# Hertz–Millis exponents from one damped mode per wavevector

## Model

Conventions: $\hbar=k_B=1$. Wavevector $q$, frequency and temperature are measured in fixed units $q_0$, $T_0$, $T_0$. $K_d$ is the solid-angle factor in $\int d^dq/(2\pi)^d=K_d\int q^{d-1}dq$, so $K_3=1/(2\pi^2)$.

The order parameter has $N\to\infty$ components, quartic term $(u/4N)(\phi\cdot\phi)^2$ with $u>0$, and Landau damping:

$$\chi^{-1}(q,\omega_n)=R+q^2+\frac{|\omega_n|}{q^{z-2}},\qquad \omega_n=2\pi nT .$$

- Ferromagnet: $z=3$. Antiferromagnet: $z=2$, with $q$ counted from the ordering vector.
- $R=\xi^{-2}$ obeys $R=r_0+u\langle\phi_1^2\rangle$.
- Premises: $2<d<z+2$ and $d+z>4$.

**Scaling dimension of $u$.** With $[q]=1$ and $[\omega]=[T]=z$, the quadratic action gives $[\phi^2]=d+z-2$. Invariance of $\int d^dx\,d\tau\,u\phi^4$ then gives $[u]=4-d-z<0$.

## One mode, solved

Write $\chi=q^{z-2}/(\Gamma_q+|\omega_n|)$ with $\Gamma_q=q^{z-2}(R+q^2)$. Each $q$ is one overdamped mode with one rate. Set $y=\Gamma/(2\pi T)$. The Matsubara sum minus its $T=0$ integral is

$$T\sum_n\frac1{\Gamma+|\omega_n|}-\int\frac{d\omega}{2\pi}\frac1{\Gamma+|\omega|}=\frac{g(y)}{\pi},\qquad g(y)=\ln y-\psi(y)-\frac1{2y},$$

where $\psi$ is the digamma function. Limits:

- $T\ll\Gamma$: $g\to1/(12y^2)$, so the thermal fluctuation goes as $T^2$.
- $T\gg\Gamma$: $g\to1/(2y)$, so it goes as $T$.

A single mode thus has the exponents 2 and 1. The sum over $q$ produces a power between them.

The step from the two limits of $g$ to the exponents 2 and 1 of a single mode is shown by plotting $g$ against $T/\Gamma$, with $y=\Gamma/(2\pi T)$, together with both limits. The limits cross at $T/\Gamma=3/\pi\approx$ 0.95, where the full $g$ is 0.51 times their common value. It stays below both lines and approaches the $T^2$ line on the left and the $T$ line on the right.

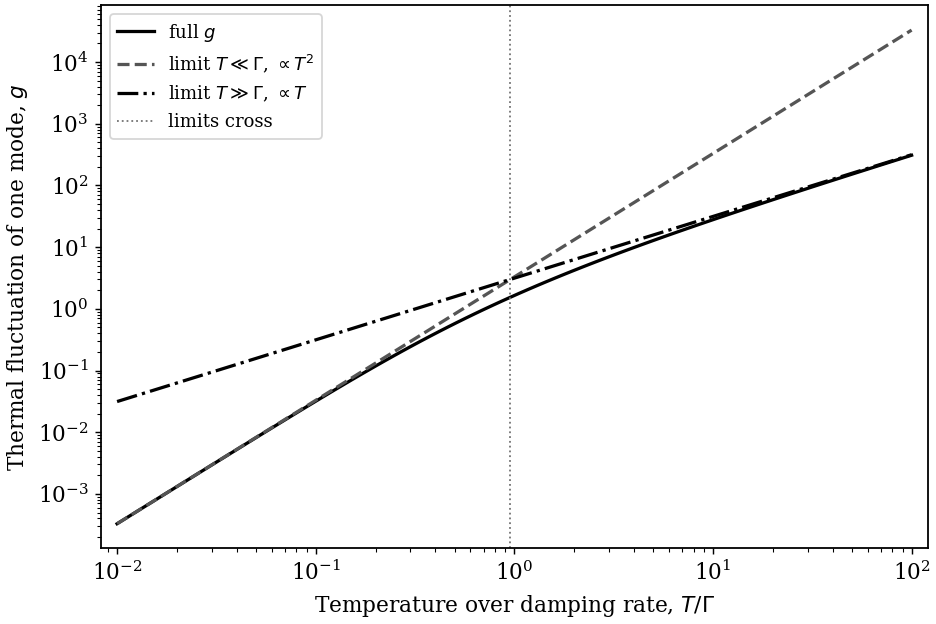

## Sum over modes

At $R=0$, $\Gamma_q=q^z$. Define

$$s=\frac{d+z-2}{z},\qquad 1<s<2 .$$

The thermal part of $\langle\phi_1^2\rangle$ is

$$\Theta(0,T)=\frac{K_d}{\pi}\int_0^\infty q^{d+z-3}\,g\!\left(\frac{q^z}{2\pi T}\right)dq=\frac{K_d}{\pi z}(2\pi T)^s\int_0^\infty y^{s-1}g(y)\,dy .$$

Insert Binet's formula, valid for $y>0$,

$$g(y)=2\int_0^\infty\frac{t\,dt}{(t^2+y^2)(e^{2\pi t}-1)},$$

and do the $y$ integral first, $\int_0^\infty y^{s-1}dy/(t^2+y^2)=\pi t^{s-2}/[2\sin(\pi s/2)]$. The $t$ integral is then a Bose integral:

$$\boxed{\Theta(0,T)=A\,T^s,\qquad A=\frac{K_d\,\Gamma(s)\,\zeta(s)}{z\,\sin(\pi s/2)}}$$

Here $\Gamma(s)$ is the gamma function. In $d=3$: $A=$ 0.0627 for $z=3$ and $A=$ 0.0829 for $z=2$.

## Critical temperature

Let $r=r_0+u\langle\phi_1^2\rangle_{T=0,R=0}$, so $r=0$ is the quantum critical point. A cutoff $\Lambda$ acts on the $T=0$ part, while the convergent thermal part runs over all $q$. This defines the model's closure:

$$R+\frac{uK_d}{\pi}\int_0^\Lambda q^{d+z-3}\ln\!\left(1+\frac R{q^2}\right)dq=r+u\,\Theta(R,T).$$

Here $\Theta(R,T)$ is the integral above with $\Gamma_q$ at finite $R$. The left side rises with $R$ from zero and the right side falls. A solution $R\ge0$ therefore exists if and only if $r+uAT^s\ge0$. The boundary is

$$T_c=\left(\frac{|r|}{uA}\right)^{1/s}\propto|r|^{z/(d+z-2)},\qquad r<0 .$$

## Correlation length at $r=0$

1. Since $\Theta$ falls with $R$, the closure gives $R\le uAT^s$.
2. Substituting $q=T^{1/z}p$ shows that $\Theta(R,T)/T^s$ depends on $R/T^{2/z}$ alone.
3. By step 1, $R/T^{2/z}\le uA\,T^{(d+z-4)/z}\to0$. Hence $\Theta(R,T)\to AT^s$.
4. For $R\to0$ the logarithmic term becomes $uBR$ with $B=K_d\Lambda^{d+z-4}/[\pi(d+z-4)]$, finite because $d+z>4$.

$$\xi^{-2}=R\to\frac{uA}{1+uB}\,T^{(d+z-2)/z}\qquad(T\to0).$$

Numerical check for $d=z=3$, with assumed $u=$ 1 and $\Lambda=1$: at $T=$ 10⁻⁶, putting this $R$ into $\Theta$ gives $\Theta(R,T)/(AT^s)=$ 0.997.

## Specific heat at $r=0$, $u=0$

The free energy of one mode obeys $\partial f/\partial\Gamma=g(y)/(2\pi)$ in its thermal part. With $f\to0$ for $\Gamma\to\infty$,

$$f=-T\mu(y),\qquad \mu(y)=\ln\Gamma(y)-\left(y-\tfrac12\right)\ln y+y-\tfrac12\ln2\pi .$$

From $c=-T\,\partial^2f/\partial T^2$,

$$\frac cT=\frac{2\pi}{\Gamma}\,h(y),\qquad h(y)=y^3\mu''(y)=y^3\left[\psi'(y)-\frac1y-\frac1{2y^2}\right].$$

For $y\to\infty$, $h\to1/6$. Per component and unit volume, $C/T=K_d\int_0^\Lambda q^{d-1}(c/T)\,dq$. Take $d=3$.

**$z=3$.** Here $q^2dq/\Gamma_q=dq/q=dy/(3y)$. The upper limit is $y=\Lambda^3/(2\pi T)$, and the tail $h=1/6$ gives a logarithm:

$$\frac CT=\frac1{18\pi}\ln\frac1T+\text{const}\qquad(T\to0).$$

**$z=2$.** Here $q^2/\Gamma_q=1$. The limit $h=1/6$ gives $\gamma_0=\Lambda/(6\pi)$. For the deviation, Binet's formula gives

$$\frac16-h(y)=4\int_0^\infty\frac{t\,dt}{e^{2\pi t}-1}\left[1-\frac{y^4}{(t^2+y^2)^2}\right].$$

With $dq=\tfrac12\sqrt{2\pi T}\,y^{-1/2}dy$ and $\int_0^\infty y^{-1/2}[\dots]\,dy=5\pi\sqrt{2t}/8$,

$$\frac CT=\gamma_0-a\sqrt T,\qquad a=\frac{15\sqrt{2\pi}\,\zeta(5/2)}{64\pi^2}=\;0.0799\qquad(T\to0).$$

## Numbers: a model ferromagnetic alloy

Take a model binary alloy A$_{1-x}$B$_x$ with $d=z=3$ and $r=b(x-x_c)$. Assumed parameters: $x_c=$ 0.974, $b=$ 0.1, $u=$ 1, $T_0=$ 300 K. Then

$$T_c=T_0\left[\frac{b(x_c-x)}{uA}\right]^{3/4}.$$

| $x$ | $x_c-x$ | $T_c$ (K) |
|---|---|---|
| 0.964 | 0.010 | 13.5 |
| 0.954 | 0.020 | 22.6 |
| 0.934 | 0.040 | 38.1 |

Each row doubles the distance to $x_c$ and multiplies $T_c$ by $2^{3/4}=$ 1.68.

## Comparison with the general statement

| | general | $d=3$, $z=3$ | $d=3$, $z=2$ |
|---|---|---|---|
| $[u]$ | $4-d-z$ | $-2$ | $-1$ |
| $\xi^{-2}$ at $r=0$ | $uT^{(d+z-2)/z}$ | $uT^{4/3}$ | $uT^{3/2}$ |
| $T_c$ | $\lvert r\rvert^{z/(d+z-2)}$ | $\lvert r\rvert^{3/4}$ | $\lvert r\rvert^{2/3}$ |
| $C/T$ at $r=0$, $u=0$ | – | $\ln(1/T)$ | $\gamma_0-a\sqrt T$ |

Scaling with $u$ dropped would give $\xi^{-2}\propto T^{2/z}$ and $T_c\propto|r|^{z/2}$, because $[r]=2$ and $[T]=z$. The model gives other powers because, as $u\to0$, $\xi^{-2}$ at $r=0$ vanishes and $T_c$ at fixed $r<0$ diverges: $u$ is irrelevant, yet both depend on it. The dimensions still match, since $[u]+(d+z-2)=2=[\xi^{-2}]$.